# Appendix A. The marginal rule for the optimum number of spares

A spare element lets a chip survive one more fault, and it enlarges every chip on the wafer, whether or not that chip uses it. This appendix derives the condition under which the first effect outweighs the second. It then shows when this step-by-step condition locates the global optimum, and evaluates the optimum for a model DRAM.

## A.1 Premises and notation

A chip carries $R$ spares, with $R=0,1,2,\dots$ The quantity to be maximised is the expected number of good chips per wafer, $G_R$. A spare is said to *pay* if adding it strictly increases this number. The model consists of five premises.

**P1 (area).** The chip without spares has area $A>0$. Each spare, together with the circuits that switch it in, adds the same area $s>0$. The chip area is therefore

$$a_R=A+Rs. \tag{A1}$$

**P2 (chips per wafer).** The wafer offers a usable area $W$ that does not depend on $R$. The number of chips is taken to be $N_R=W/a_R$ and is treated as a real number, without rounding to whole chips.

**P3 (fault count).** A repairable fault is one element of the chip that needs replacing. The number $K$ of such faults on a chip equals $j$ with probability $p_j$, where $p_j\ge 0$, $\sum_j p_j=1$ and $p_0>0$. The $p_j$ are the same for every chip and do not depend on $R$. The spares themselves are taken to be free of faults.

**P4 (repair).** Each repairable fault consumes one spare, any spare can replace any faulty element, and every such replacement succeeds.

**P5 (unrepairable faults).** A chip is free of faults that spares cannot mend with probability $Y_{\mathrm u}>0$. This probability does not depend on $R$, and the event is independent of $K$. A chip is good when it has no unrepairable fault and all its repairable faults have been mended.

No particular form of the distribution $p_j$ is assumed until Section A.4.

## A.2 Expected number of good chips

By P4, all repairable faults of a chip can be mended if and only if $K\le R$. The events $K=0,1,\dots,R$ exclude one another, so their probabilities add to

$$F_R=\Pr(K\le R)=\sum_{j=0}^{R}p_j . \tag{A2}$$

Since $p_0>0$ and the probabilities sum to one, $0<F_R\le 1$. By P3 the same $p_j$ describe a chip with $R$ spares and a chip with $R+1$ spares. The two sums therefore share their first $R+1$ terms, and

$$F_{R+1}=F_R+p_{R+1}. \tag{A3}$$

The chips that the added spare rescues are those with $R+1$ repairable faults. Chips with fewer could be mended before, and chips with more still cannot.

By the independence in P5, the probability that a chip is good is the product $Y_{\mathrm u}F_R$. The number of good chips on a wafer is a sum of one indicator variable per chip, equal to one for a good chip and zero otherwise. The expectation of a sum is the sum of the expectations, so it equals the number of chips times $Y_{\mathrm u}F_R$. This step needs no independence between different chips. With the chip count of P2,

$$G_R=N_R\,Y_{\mathrm u}F_R=W Y_{\mathrm u}\,\frac{F_R}{A+Rs}. \tag{A4}$$

## A.3 The marginal rule

Subtract Eq. (A4) from the same expression for $R+1$ spares, insert Eq. (A3) and $a_{R+1}=a_R+s$, and bring the fractions to a common denominator:

$$G_{R+1}-G_R=WY_{\mathrm u}\left[\frac{F_R+p_{R+1}}{a_R+s}-\frac{F_R}{a_R}\right]=WY_{\mathrm u}\,\frac{a_R(F_R+p_{R+1})-(a_R+s)F_R}{a_R\,a_{R+1}}.$$

The terms $a_RF_R$ in the numerator cancel, which leaves

$$G_{R+1}-G_R=\frac{WY_{\mathrm u}}{a_R\,a_{R+1}}\,D_R,\qquad D_R=a_R\,p_{R+1}-sF_R . \tag{A5}$$

The factor in front of $D_R$ is positive, so the change in $G_R$ has the sign of $D_R$. Dividing the inequality $D_R>0$ by the positive number $a_RF_R$ preserves its direction. This gives the marginal rule: under P1–P5, spare number $R+1$ raises the expected number of good chips per wafer if and only if

$$\boxed{\;\frac{p_{R+1}}{\sum_{j=0}^{R}p_j}>\frac{s}{A+Rs}\;} \tag{A6}$$

Equality leaves $G_R$ unchanged, and the reverse inequality means that the spare lowers it.

Denote the two sides of the rule by $h_R$ and $c_R$, and introduce the relative spare area $\sigma=s/A$:

$$h_R=\frac{p_{R+1}}{F_R},\qquad c_R=\frac{s}{a_R}=\frac{\sigma}{1+R\sigma}. \tag{A7}$$

From Eqs. (A3) and (A1), $F_{R+1}/F_R=1+h_R$ and $a_{R+1}/a_R=1+c_R$. Thus $h_R$ is the fractional gain in yield, $c_R$ is the fractional growth in chip area, and

$$\frac{G_{R+1}}{G_R}=\frac{1+h_R}{1+c_R}. \tag{A8}$$

Neither $W$ nor $Y_{\mathrm u}$ appears in this ratio. The decision depends on the fault distribution and on the single area ratio $\sigma$.

## A.4 From the marginal rule to the global optimum

**A maximum exists.** Because $F_R\le1$, Eq. (A4) gives $G_R\le WY_{\mathrm u}/a_R$, whereas $G_0=WY_{\mathrm u}p_0/A$. Comparing the two shows that

$$G_R<G_0\qquad\text{whenever}\qquad R>\frac{1}{\sigma}\left(\frac{1}{p_0}-1\right). \tag{A9}$$

A finite set of candidates remains, and $G_R$ attains its maximum on that set.

**The first spare that fails to pay need not mark the maximum.** Equation (A6) compares neighbouring designs. Take $p_0=p_2=1/2$, with all other probabilities zero. Then $G_1/G_0=A/(A+s)<1$, so the first spare does not pay. Yet $G_2/G_0=A/(s+A/2)$, which exceeds one when $s<A/2$. To turn the rule into a stopping criterion we add a sixth premise.

**P6 (single peak).** A spare is smaller than the base chip, $s<A$, and the fault distribution is unimodal. That is, there is an index $m\ge0$ such that

$$p_0\le p_1\le\dots\le p_m,\qquad p_m\ge p_{m+1}\ge p_{m+2}\ge\cdots$$

**Claim.** Under P1–P6, the global maximum of $G_R$ is attained at

$$R^*=\min\{R\ge 0:\ h_R\le c_R\}. \tag{A10}$$

**Proof.** The first step is to find how $D_R$ changes with $R$. From its definition and Eq. (A3),

$$D_{R+1}-D_R=a_{R+1}\,p_{R+2}-s(F_R+p_{R+1})-a_R\,p_{R+1}+sF_R .$$

The terms in $F_R$ cancel, and those in $p_{R+1}$ combine through $a_R+s=a_{R+1}$:

$$D_{R+1}-D_R=a_{R+1}\,(p_{R+2}-p_{R+1}). \tag{A11}$$

The sequence $D_R$ thus rises and falls with the sequence $p_{R+1}$.

The second step is to determine its signs. If $m=0$, the right side of Eq. (A11) is at most zero for every $R$, so $D_R$ is non-increasing from the start. If $m\ge1$, then $p_1\ge p_0$, and

$$D_0=Ap_1-sp_0\ge(A-s)\,p_0>0 .$$

By Eq. (A11), $D_R$ does not decrease up to the index $m-1$, so $D_0,\dots,D_{m-1}$ are all positive. From the index $m-1$ onward it is non-increasing. In both cases, once $D_R$ has reached zero or become negative, it cannot become positive again.

The third step is to show that this point is reached. If every $D_R$ were positive, $G_R$ would increase at every step, in contradiction to Eq. (A9). Hence there is a first index with $D_R\le0$, and this is the $R^*$ of Eq. (A10). Equation (A5) now gives

$$G_0<G_1<\dots<G_{R^*}\ge G_{R^*+1}\ge G_{R^*+2}\ge\cdots,$$

which proves the claim.

The proof has two further consequences. First, $R^*\ge m$: the optimum number of spares is at least the most probable fault count. Second, if $h_{R^*}<c_{R^*}$ holds strictly, the first step beyond $R^*$ is a strict decrease, and the maximum is unique.

## A.5 Dependence on the spare area, and the cost of surplus spares

The quantity $c_R$ increases with $\sigma$, while $h_R$ does not depend on it. A spare that fails to pay at one value of $\sigma$ therefore fails at every larger value, so $R^*$ cannot increase as spares become larger. The switching points follow from writing

$$\frac{D_R}{A}=p_{R+1}-\sigma\,(F_R-R\,p_{R+1}).$$

If the bracket is zero or negative, then $Rp_{R+1}\ge F_R>0$, so $D_R$ is positive and spare $R+1$ pays for every $\sigma$. If the bracket is positive, the spare pays if and only if

$$\sigma<\sigma_R=\frac{p_{R+1}}{F_R-R\,p_{R+1}} . \tag{A12}$$

Under P6, a given $R\ge1$ equals $R^*$ when spare $R$ pays and spare $R+1$ does not. Where both brackets are positive, this is the interval $\sigma_R\le\sigma<\sigma_{R-1}$.

The loss from carrying too many spares has a simple bound. For $R>R^*$ we have $F_R\ge F_{R^*}$, so Eq. (A4) gives $G_R/G_{R^*}\ge a_{R^*}/a_R$, or

$$1-\frac{G_R}{G_{R^*}}\le\frac{(R-R^*)\,\sigma}{1+R\sigma}. \tag{A13}$$

## A.6 Poisson fault counts

Let $K$ follow a Poisson distribution whose mean $\lambda>0$ does not depend on $R$:

$$p_j=e^{-\lambda}\,\frac{\lambda^j}{j!}. \tag{A14}$$

The ratio $p_{j+1}/p_j=\lambda/(j+1)$ is at least one for $j+1\le\lambda$ and below one thereafter. The distribution is therefore unimodal, with $m=\lfloor\lambda\rfloor$, the integer part of $\lambda$. For $\sigma<1$, P6 holds and Eq. (A10) gives the global optimum.

To sum the probabilities, note that $dp_j/d\lambda=p_{j-1}-p_j$, with $p_{-1}=0$. The derivative of Eq. (A2) then telescopes to $dF_R/d\lambda=-p_R$. Since $F_R\to0$ as $\lambda\to\infty$, integration gives

$$F_R=\frac{1}{R!}\int_\lambda^\infty t^R e^{-t}\,dt=\frac{\Gamma(R+1,\lambda)}{R!}, \tag{A15}$$

where $\Gamma(R+1,\lambda)$ is the upper incomplete gamma function.

In the ratio $F_R/p_{R+1}$ the factor $e^{-\lambda}$ cancels. Taking reciprocals of the two positive sides of Eq. (A6) reverses the inequality and turns the rule into

$$\sum_{j=0}^{R}\frac{(R+1)!}{j!}\,\lambda^{\,j-R-1}<R+\frac{1}{\sigma}. \tag{A16}$$

Every power of $\lambda$ on the left is negative, so the sum falls strictly and continuously from infinity to zero as $\lambda$ grows. There is thus a single mean $\lambda_R$ at which the two sides are equal, and spare $R+1$ pays if and only if $\lambda>\lambda_R$. It follows that $R^*$ cannot decrease as the mean fault count rises, and that a given $R\ge1$ equals $R^*$ for $\lambda_{R-1}<\lambda\le\lambda_R$.

## A.7 Numerical illustration: a model DRAM

Consider a model DRAM chip with one pool of spare rows that obeys P1–P5. Its number of faulty rows is Poisson distributed with an assumed mean of $\lambda=$ 3, and each spare adds an assumed 0.2 percent of the base area. The results below belong to this model. Premise P6 is satisfied, as shown in Section A.6.

To remove the factors that do not affect the optimum, define

$$g_R=\frac{G_R\,A}{WY_{\mathrm u}}=\frac{F_R}{1+R\sigma}. \tag{A17}$$

This is the number of good chips as a fraction of the number obtained if all repairable faults could be mended at no cost in area. Equations (A7), (A14), (A15) and (A17) give the following values.

| $R$ | $F_R$ | $h_R$ (%) | $c_R$ (%) | $g_R$ | Spare $R+1$ pays |
|---|---|---|---|---|---|
| 0 | 0.0498 | 300 | 0.200 | 0.0498 | yes |
| 1 | 0.1991 | 112 | 0.200 | 0.1988 | yes |
| 2 | 0.4232 | 52.9 | 0.199 | 0.4215 | yes |
| 3 | 0.6472 | 26.0 | 0.199 | 0.6434 | yes |
| 4 | 0.8153 | 12.4 | 0.198 | 0.8088 | yes |
| 5 | 0.9161 | 5.50 | 0.198 | 0.9070 | yes |
| 6 | 0.9665 | 2.24 | 0.198 | 0.9550 | yes |
| 7 | 0.9881 | 0.820 | 0.197 | 0.9745 | yes |
| 8 | 0.9962 | 0.271 | 0.197 | 0.9805 | yes |
| 9 | 0.9989 | 0.0811 | 0.196 | 0.9812 | no |
| 10 | 0.9997 | 0.0221 | 0.196 | 0.9801 | no |
| 11 | 0.9999 | 0.00552 | 0.196 | 0.9784 | no |

The ninth spare raises the yield by 0.271 percent and the area by 0.197 percent. By Eq. (A8) it adds 0.074 percent to the good chips per wafer. The tenth raises the yield by 0.0811 percent and the area by 0.196 percent, so it removes 0.12 percent of them. The unique optimum is therefore $R^*=9$.

The yield gain $h_R$ is compared with the area growth $c_R$ in the figure, at the fixed mean $\lambda=$ 3, for the assumed $\sigma=$ 0.2 percent and for spares ten times as large. Over the range shown, $h_R$ falls by several orders of magnitude while $c_R$ changes little, and spare $R+1$ pays as long as the point at $R$ lies above the curve. The first point below the curve marks the optimum, which moves only from $R^*=9$ to $R^*=7$ when $\sigma$ rises to 2.0 percent.

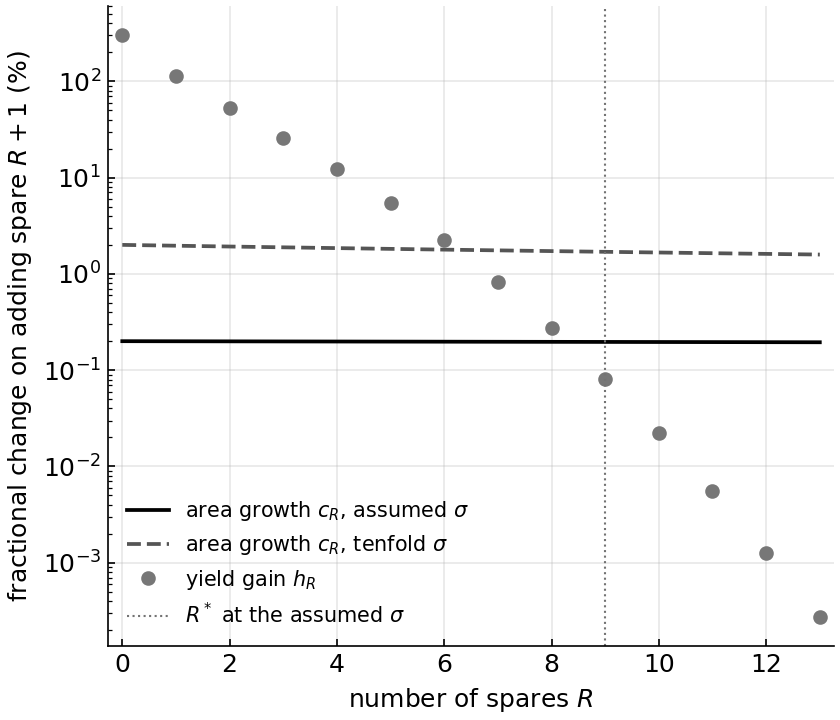

With two spares fewer than the optimum, the number of good chips falls by 0.69 percent. With two more it falls by the smaller amount of 0.29 percent, within the bound of 0.39 percent from Eq. (A13). At the assumed mean, Eq. (A12) shows that nine spares remain optimal for relative spare areas between 0.0817 and 0.277 percent. At the assumed spare area, Eq. (A16) shows that they remain optimal for mean fault counts between 2.85 and 3.42.

At the optimum the spares enlarge the chip by 1.8 percent, and 0.11 percent of the chips have more faulty rows than spares. The normalised output rises from $g_0=$ 0.0498 to $g_9=$ 0.9812, so the wafer delivers 19.7 times as many good chips as it does without spares.